\section*{Steepest ascent for a copper polish: a plane from four runs}

I want the change of settings that most raises the predicted removal rate of a copper chemical-mechanical polish, for a move of given size. The three factors are the down-force per unit wafer area $\xi_1=P$, the platen speed $\xi_2=N$ in revolutions per second, and the slurry flow $\xi_3=Q$. They have different dimensions, so the size of a move needs a convention. For each factor I choose a centre $\xi_{i0}$ and a half-range $S_i>0$, and define the coded variables and the coded radius by
\begin{equation}
x_i=\frac{\xi_i-\xi_{i0}}{S_i},\qquad r=|x|=\Big(\sum_i x_i^2\Big)^{1/2}.
\label{eq:code}
\end{equation}
The low and high levels of a factor are $x_i=-1$ and $x_i=+1$. My predictor of the rate is a plane, and the gain $G$ is the predicted rise above the centre:
\begin{equation}
\hat y=b_0+\sum_i b_ix_i,\qquad G=\hat y-b_0=b\cdot x .
\label{eq:plane}
\end{equation}
The vector $b=(b_1,b_2,b_3)$ excludes the intercept. Each component has the unit of a rate, and I require $b\neq0$.

\subsection*{The smallest model}

The plane has four basis functions, $1,x_1,x_2,x_3$, so four runs are the fewest that determine it. I take the half of the two-level factorial design with $x_3=x_1x_2$. The centres, half-ranges and readings are assumed values for a model polisher, and all numerical results below belong to that model. The levels $\xi_{i0}\pm S_i$ are
\begin{equation}
\begin{aligned}
P&=(15\pm 2)\ \mathrm{kPa},\\
N&=(1.5\pm 0.1)\ \mathrm{s^{-1}},\\
Q&=(3.0\pm 0.5)\ \mathrm{cm^3/s},
\end{aligned}
\end{equation}
and the runs are these:

\begin{center}
\begin{tabular}{ccccc}
run $j$ & $x_1$ & $x_2$ & $x_3$ & rate $y_j$ (nm/s)\\
\hline
1 & $-1$ & $-1$ & $+1$ & 7.6\\
2 & $+1$ & $-1$ & $-1$ & 9.2\\
3 & $-1$ & $+1$ & $-1$ & 8.0\\
4 & $+1$ & $+1$ & $+1$ & 11.2
\end{tabular}
\end{center}

Let $X$ be the $4\times4$ matrix made of a column of ones and the three coded columns. These columns are orthogonal and each has squared length 4, so $X^{\mathsf T}X=4I$, with $I$ the identity. The least-squares coefficients $(X^{\mathsf T}X)^{-1}X^{\mathsf T}y$ therefore reduce to $X^{\mathsf T}y/4$:
\begin{equation}
\begin{aligned}
b_0&=\tfrac14(y_1+y_2+y_3+y_4)=9.00\ \mathrm{nm/s},\\
b_1&=\tfrac14(-y_1+y_2-y_3+y_4)=1.20\ \mathrm{nm/s},\\
b_2&=\tfrac14(-y_1-y_2+y_3+y_4)=0.60\ \mathrm{nm/s},\\
b_3&=\tfrac14(y_1-y_2-y_3+y_4)=0.40\ \mathrm{nm/s}.
\end{aligned}
\end{equation}
Because $X$ is square and invertible, the plane passes through all four readings. The slope vector has length $|b|=1.40$ nm/s.

The coded radius has a statistical meaning in this design. If the readings carry independent errors of equal variance $\sigma^2$, the coefficients have covariance $\sigma^2I/4$, and the predicted gain at a fixed point has variance $\sigma^2r^2/4$. Points on one coded sphere are thus predicted with equal precision.

\subsection*{The best point on a sphere}

I fix $r>0$ and describe both $x$ and $b$ by spherical angles, with polar angles between $0$ and $\pi$:
\begin{equation}
\begin{aligned}
x&=r\,(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta),\\
b&=|b|\,(\sin\theta_b\cos\phi_b,\ \sin\theta_b\sin\phi_b,\ \cos\theta_b).
\end{aligned}
\end{equation}
The fit gives $\theta_b=73.4^\circ$ and $\phi_b=26.6^\circ$. Forming the scalar product and using the addition theorem for the cosine, I get
\begin{equation}
G=r|b|\Big[\cos(\theta-\theta_b)-\sin\theta\,\sin\theta_b\,\big(1-\cos(\phi-\phi_b)\big)\Big].
\end{equation}
The first term in the bracket is at most 1, and the subtracted term is non-negative. The bracket reaches 1 when $\theta=\theta_b$ and $\phi=\phi_b$, that is, when $x$ points along $b$. For the model polisher the best point and its gain are
\begin{equation}
x^*=r\,(0.857,\ 0.429,\ 0.286),\qquad G_{\max}=r\times 1.40\ \mathrm{nm/s}.
\label{eq:model}
\end{equation}
The direction is independent of $r$, so the best points form a straight ray from the centre. This ray is the path of steepest ascent.

\subsection*{Comparison with the general statement}

For any number of factors I put $x^*=rb/|b|$. Expanding $|x-x^*|^2=|x|^2-2r\,b\cdot x/|b|+r^2$ and rearranging gives, for an arbitrary point $x$,
\begin{equation}
r|b|-b\cdot x=\frac{|b|}{2r}\Big[\,|x-x^*|^2+\big(r^2-|x|^2\big)\Big].
\end{equation}
In the ball $|x|\le r$ both terms in the bracket are non-negative, and they vanish together at the single point $x=x^*$. Hence the maximum over the ball is unique and lies on its surface:
\begin{equation}
G_{\max}=r|b|,\qquad x_i^*=r\,\frac{b_i}{|b|}.
\label{eq:general}
\end{equation}
Equation~\eqref{eq:model} is the three-factor case of this result. The general proof uses no property of the design, so it applies to a fitted plane from any number of runs.

A move of the same radius at an angle $\gamma$ to $b$ in coded space gains $r|b|\cos\gamma$, the fraction $\cos\gamma$ of the maximum. Raising the down-force alone gives the fraction $b_1/|b|=0.857$. All four runs lie at $r=\sqrt3$, and the best of them, run 4, gains $b_1+b_2+b_3=2.20$ nm/s. The path gains 2.42 nm/s at that radius, so run 4 attains the fraction 0.907.

\subsection*{Natural units}

To set the polisher I invert Eq.~\eqref{eq:code} and insert Eq.~\eqref{eq:general}:
\begin{equation}
\Delta\xi_i=\xi_i-\xi_{i0}=S_ix_i^*=\frac{r}{|b|}\,b_iS_i .
\label{eq:natural}
\end{equation}
The factor $r/|b|$ is common to all settings, so the natural-unit steps are proportional to $b_iS_i$. For the model they give the following path.

\begin{center}
\begin{tabular}{ccccc}
$r$ & $P$ (kPa) & $N$ (s$^{-1}$) & $Q$ (cm$^3$/s) & $\hat y$ (nm/s)\\
\hline
$0$ & 15.00 & 1.500 & 3.000 & 9.00\\
$1/2$ & 15.86 & 1.521 & 3.071 & 9.70\\
$1$ & 16.71 & 1.543 & 3.143 & 10.40\\
$\sqrt3$ & 17.97 & 1.574 & 3.247 & 11.42
\end{tabular}
\end{center}

The ray leaves the cube $|x_i|\le1$ at $r=|b|/\max_i|b_i|=1.17$, where the down-force reaches its high level. The last row therefore extrapolates the plane beyond the tested down-force.

Since $b_1>0$, I can label the path by the down-force step $\Delta P$. Solving the first component of Eq.~\eqref{eq:natural} for $r$ gives
\begin{equation}
r=\frac{|b|\,\Delta P}{b_1S_1},\qquad
\Delta\xi_i=\frac{b_iS_i}{b_1S_1}\,\Delta P,\qquad
G=\frac{|b|^2\,\Delta P}{b_1S_1}.
\end{equation}
Each step of 1 kPa goes with 0.025 s$^{-1}$ more platen speed and 0.0833 cm$^3$/s more slurry. It adds 0.583 to the coded radius and 0.817 nm/s to the predicted rate.

\subsection*{What the coding decides}

The slopes of Eq.~\eqref{eq:plane} in natural variables are $g_i=\partial\hat y/\partial\xi_i=b_i/S_i$. In terms of them, Eq.~\eqref{eq:natural} reads
\begin{equation}
\Delta\xi_i=\frac{r\,g_iS_i^2}{\big(\sum_j g_j^2S_j^2\big)^{1/2}} .
\label{eq:slopes}
\end{equation}
This is the best point on the ellipsoid $\sum_i(\Delta\xi_i/S_i)^2=r^2$. A change of unit rescales $\Delta\xi_i$ and $S_i$ alike and leaves $b_i$ unchanged, so the physical path stays the same.

Steps proportional to the numerical values of $g_i$ lack this invariance. If factor $i$ is expressed in the unit $u_i$, that rule sets $\Delta\xi_i/u_i\propto g_iu_i$, which is the coded direction $w_i=b_i(u_i/S_i)^2$. With kPa, s$^{-1}$ and cm$^3$/s, this direction lies almost along the platen-speed axis and attains the fraction $b\cdot w/(|b||w|)=0.440$ of the best gain at equal coded radius. With the pressure in MPa, it lies almost along the down-force axis and attains 0.857.

The plot below shows this fraction against the unit $u_1$ chosen for the down-force, with the platen speed kept in s$^{-1}$ and the slurry flow in cm$^3$/s; the two points mark kPa and MPa. As $u_1$ grows, the direction $w$ swings from near the platen-speed axis to the down-force axis, and the fraction passes through a maximum of 0.962 between the two plateaus. The coded path of steepest ascent attains the full gain in every unit.

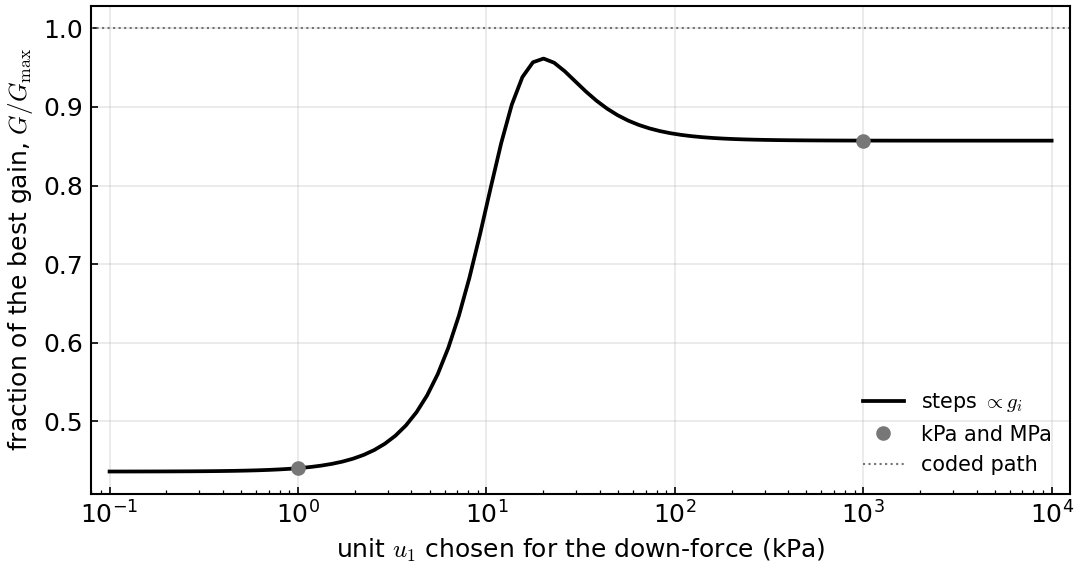

A change of half-range, in contrast, changes the ellipsoid and with it the path. For a fixed plane in natural variables, Eq.~\eqref{eq:slopes} makes the relative steps proportional to $g_iS_i^2$. Doubling the half-range of the slurry flow thus multiplies $\Delta Q/\Delta P$ by 4, from 0.0833 to 0.333 cm$^3$/s per kPa. The path of Eq.~\eqref{eq:natural} is the optimum of the predicted rate under the premises I used: a plane with $b\neq0$, a move measured by the coded radius for the stated half-ranges, and no further constraint on the settings.